\section*{Forbidden-pattern codes on an eight-wire bus}

\subsection*{Bus model and conventions}

Eight parallel wires, numbered $1$ to $8$, carry bits $b_i\in\{0,1\}$.
\begin{itemize}
\item Each wire is one lumped node with capacitance $C_g$ to ground. Adjacent wires couple through $C_c$; there is no other coupling and no conductor beyond wires $1$ and $8$.
\item Ratio: $r=C_c/C_g=2$.
\item Each wire has a driver of resistance $R$. All drivers step at $t=0$, from a settled old word to a new word.
\item Transition variable: $\delta_i=b_i^{\mathrm{new}}-b_i^{\mathrm{old}}\in\{-1,0,1\}$. Voltage change: $\Delta V_i=V_{DD}\,\delta_i$.
\end{itemize}

Current balance at wire $i$, with $j$ running over its adjacent wires:
\begin{equation}
\frac{V_i(\infty)-V_i(t)}{R}=C_g\frac{dV_i}{dt}+C_c\sum_{j}\left(\frac{dV_i}{dt}-\frac{dV_j}{dt}\right).
\label{eq:kcl}
\end{equation}
For a switching wire, define the delay as the signed area between the final voltage and the waveform, divided by the voltage change. The delay factor $D_i$ is this delay in units of $RC_g$:
\begin{equation}
D_i=\frac{1}{RC_g}\int_0^\infty\frac{V_i(\infty)-V_i(t)}{\Delta V_i}\,dt .
\label{eq:def}
\end{equation}
Integrate (\ref{eq:kcl}) over time and divide by $C_g\,\Delta V_i$. Since $\delta_i=\pm1$, $\delta_j/\delta_i=\delta_i\delta_j$, so
\begin{equation}
D_i=1+r\sum_j\left(1-\delta_i\delta_j\right).
\label{eq:delay}
\end{equation}
An inner wire has two neighbours, hence $D_i\le 1+4r$, with equality when both switch against it. An outer wire has one neighbour, hence $D_i\le 1+2r$ for any pair of words.

\subsection*{Pattern lemma}

Call the triples $(0,1,0)$ and $(1,0,1)$ forbidden. A word is legal if no three consecutive wires carry a forbidden triple.

\textbf{Lemma.} If wires $i-1,i,i+1$ carry no forbidden triple in the old word or in the new word, then $D_i\le 1+2r$.

\textbf{Proof.} Complementing all bits exchanges the two forbidden triples and leaves (\ref{eq:delay}) unchanged. So let wire $i$ rise, $\delta_i=1$. Then $D_i>1+2r$ requires $\delta_{i-1}+\delta_{i+1}\le-1$: one neighbour falls and the other does not rise. Take the left neighbour as the falling one; the mirror case is identical. The right neighbour has three options.
\begin{itemize}
\item It falls: the old triple is $(1,0,1)$.
\item It stays at $1$: the old triple is $(1,0,1)$.
\item It stays at $0$: the new triple is $(0,1,0)$.
\end{itemize}
Each option contains a forbidden triple, which contradicts the premise. The bound is reached by $(0,0,1)\to(0,1,1)$, where both neighbours are static.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong. Its conclusion must not be used.}

Task: count the words available on eight wires under the bound $D_i\le1+2r$.

Step 1. Split the bus into a left group, wires $1$ to $4$, and a right group, wires $5$ to $8$. Code each group separately.

Step 2. Count the legal words of one group. Of the $2^4$ binary words, $4$ have a forbidden triple on the first three wires, $4$ have one on the last three, and $2$ have both. By inclusion and exclusion,
\begin{equation}
N_4=2^4-4-4+2=10.
\label{eq:four}
\end{equation}

Step 3. Each group is free of forbidden triples, so any left word may stand beside any right word:
\begin{equation}
N_8=N_4^2=100\qquad\mathrm{(wrong)}.
\label{eq:wrong}
\end{equation}

Step 4. By the lemma, every wire has $D_i\le1+2r=5$. A long bus made of such groups carries
\begin{equation}
\frac{\log_2 N_4}{4}=0.830\ \mathrm{bit\ per\ wire}\qquad\mathrm{(wrong)}.
\end{equation}

\subsection*{Symptom}

Repeat the argument with groups of two wires. A two-wire group contains no triple, so all $2^2$ of its words pass. Four groups give
\begin{equation}
\left(2^2\right)^4=2^8=256
\end{equation}
words: every binary word on eight wires. The argument would thus prove $D_i\le5$ for an uncoded bus.

Equation (\ref{eq:delay}) contradicts this. Let the word $(1,0,1,0,1,0,1,0)$ change to its complement. Each inner wire then switches against both neighbours and has $D_i=1+4r=9$.

Second sign: the claimed count depends on where the imaginary cuts are placed, although the wires and the condition on them stay the same.

\subsection*{Faulty line}

The fault is (\ref{eq:wrong}). Eight wires contain six consecutive triples. The left group checks two of them and the right group checks two. The remaining two straddle the boundary:
\begin{equation}
(b_3,b_4,b_5)\quad\mathrm{and}\quad(b_4,b_5,b_6).
\end{equation}
Neither group code constrains them, so the premise of the lemma is missing for wires $4$ and $5$.

An explicit failure, with the bar marking the boundary:
\begin{equation}
(1,1,1,0\,|\,1,1,1,1)\;\to\;(0,0,0,1\,|\,0,0,0,0).
\label{eq:fail}
\end{equation}
All four group words are legal. Yet wire $4$ rises while wires $3$ and $5$ fall, so $D_4=1+4r=9$.

\subsection*{Mended derivation}

\textbf{Count by recursion.} Let $N_n$ be the number of legal words on $n$ wires. For $n\ge2$ let $E_n$ of them end in two equal bits and $U_n$ in two unequal bits. Append one bit.
\begin{itemize}
\item After an equal ending, both bits are allowed. One gives an equal ending, the other an unequal one.
\item After an unequal ending, the new bit must repeat the last bit; the other choice completes a forbidden triple. The new ending is equal.
\end{itemize}
Therefore
\begin{equation}
E_{n+1}=E_n+U_n=N_n,\qquad U_{n+1}=E_n .
\label{eq:eu}
\end{equation}
Also $E_2=2=N_1$, so $E_n=N_{n-1}$ for all $n\ge2$. Adding the two parts of (\ref{eq:eu}) gives
\begin{equation}
N_{n+1}=N_n+N_{n-1},\qquad N_1=2,\quad N_2=4 .
\label{eq:rec}
\end{equation}
With Fibonacci numbers $F_1=F_2=1$, $F_{n+1}=F_n+F_{n-1}$, the solution is
\begin{equation}
N_n=2F_{n+1}.
\label{eq:count}
\end{equation}
For the bus,
\begin{equation}
N_8=2F_9=68.
\label{eq:eight}
\end{equation}
All six triples are now covered. By the lemma, every inner wire has $D_i\le1+2r=5$; the outer wires obey the same bound by (\ref{eq:delay}).

\textbf{Count by joining groups.} The same number follows from the two groups once the boundary is respected. Join a legal left word on $m\ge2$ wires to a legal right word on $k\ge2$ wires. Complementing a word preserves legality, so half of the right words start with a given bit. Reversing a word preserves it too, so $E_k$ right words start with two equal bits.
\begin{itemize}
\item Equal bits at the boundary, $b_m=b_{m+1}$: neither straddling triple can alternate. All $N_mN_k/2$ such pairs are legal.
\item Unequal bits at the boundary: the left word must end in two equal bits and the right word must start with two equal bits. This leaves $E_mE_k/2$ pairs.
\end{itemize}
Hence
\begin{equation}
N_{m+k}=\frac{N_mN_k+E_mE_k}{2},\qquad E_m=N_{m-1}.
\label{eq:join}
\end{equation}
For $m=k=4$, $E_4=N_3=6$, and
\begin{equation}
N_8=50+18=68,
\end{equation}
in agreement with (\ref{eq:eight}). Since $E_m<N_m$ and $E_k<N_k$, (\ref{eq:join}) gives $N_{m+k}<N_mN_k$. The product rule overcounts at every cut that leaves at least two wires on each side.

\textbf{Rate.} Let $\varphi=(1+\sqrt5)/2$ and $\psi=(1-\sqrt5)/2$, the roots of $x^2=x+1$. Binet's formula for $F_{n+1}$ turns (\ref{eq:count}) into
\begin{equation}
N_n=\frac{2}{\sqrt5}\left(\varphi^{\,n+1}-\psi^{\,n+1}\right).
\end{equation}
Take the logarithm and divide by the number of wires:
\begin{equation}
\frac{\log_2N_n}{n}=\log_2\varphi+\frac1n\log_2\left[\frac{2\varphi}{\sqrt5}\left(1-\left(\frac{\psi}{\varphi}\right)^{n+1}\right)\right].
\end{equation}
Because $|\psi/\varphi|<1$, the bracket tends to a constant and the last term vanishes as $n\to\infty$:
\begin{equation}
\lim_{n\to\infty}\frac{\log_2N_n}{n}=\log_2\frac{1+\sqrt5}{2}=0.694\ \mathrm{bit\ per\ wire}.
\label{eq:rate}
\end{equation}
At $n=8$ the value is $0.761$ bit per wire.

How does the rate of the legal words approach its limit, and where does it part from the wrong attempt? The points show $\log_2N_n/n$, the curve the same expression without the $\psi$ term, and the two horizontal lines the limit $\log_2\varphi$ and the rate $0.830$ that the wrong attempt assigns to any number of four-wire groups. The points meet the wrong rate at $n=4$, a single group, and then fall below it towards the limit.

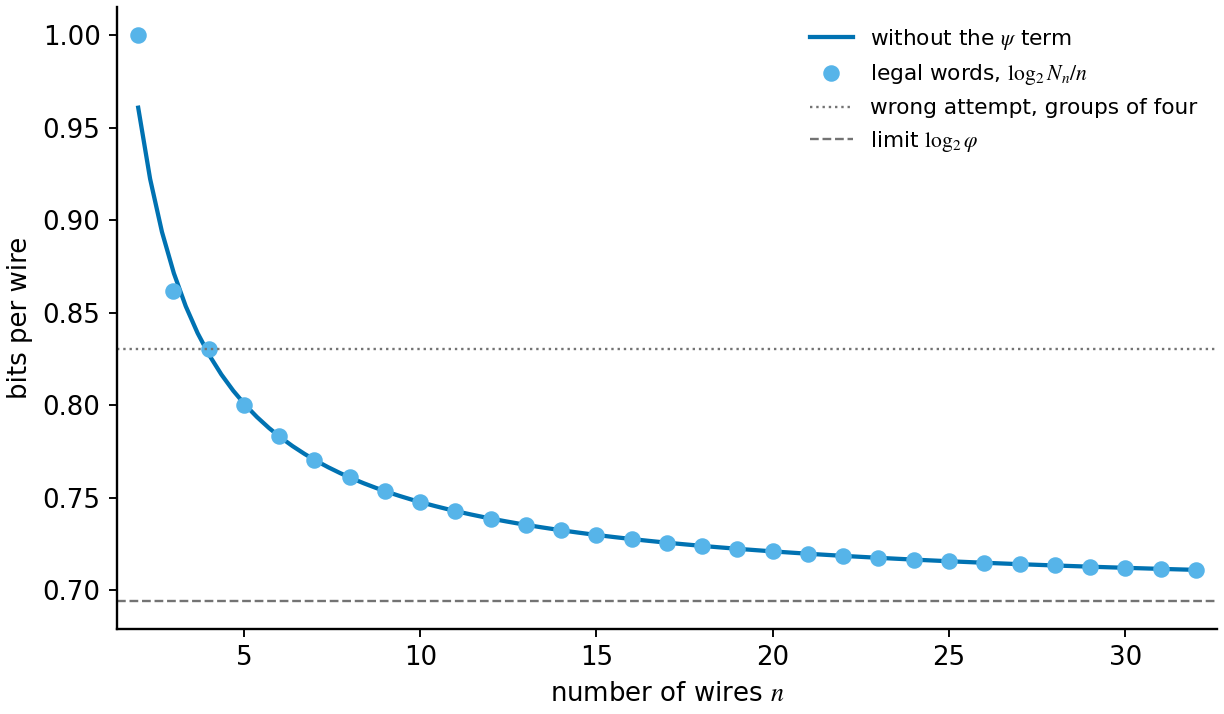

\textbf{Separate groups, repaired.} Require the first bit of each group to equal the last bit of the group before it. By the first case above, no straddling triple is then forbidden. Each four-wire group after the first has $N_4/2=5$ words to choose from. A long chain carries
\begin{equation}
\frac{\log_2(N_4/2)}{4}=0.580\ \mathrm{bit\ per\ wire},
\end{equation}
which is below (\ref{eq:rate}). The difference is the price of this boundary rule.

\subsection*{Size of the error at $C_c/C_g=2$}

\begin{center}
\begin{tabular}{lcc}
Quantity & wrong attempt & mended \\ \hline
Legal words on eight wires & $100$ & $68$ \\
Bit per wire, eight wires & $0.830$ & $0.761$ \\
Bit per wire, long bus & $0.830$ & $0.694$ \\
\end{tabular}
\end{center}

\begin{itemize}
\item \textbf{Words.} The attempt admits $32$ illegal words, an excess of $47\%$ over the correct count.
\item \textbf{Long-bus rate.} It is overstated by $20\%$.
\item \textbf{Delay.} The attempt promises a worst factor of $5$. Transition (\ref{eq:fail}) belongs to its code and gives $9$, the largest value that (\ref{eq:delay}) permits. The true worst delay is $1.8$ times the promised one.
\item \textbf{Payload.} Both counts lie between $2^6$ and $2^7$, so either one suggests a payload of six whole bits. The payload alone does not reveal the slip.
\end{itemize}

Six bits still cannot be split into three bits per independent group while keeping all words legal. Such a split uses eight of the $10$ legal words in each group.
\begin{itemize}
\item Four left words end in unequal bits. At least two of them are kept.
\item For each of these, five right words start with the bit that completes a forbidden triple. At least three of them are kept.
\end{itemize}
At least six of the joined words are therefore illegal. A legal six-bit code has to choose its $2^6$ words from the $68$ words of the whole bus, with the boundary triples included in the check.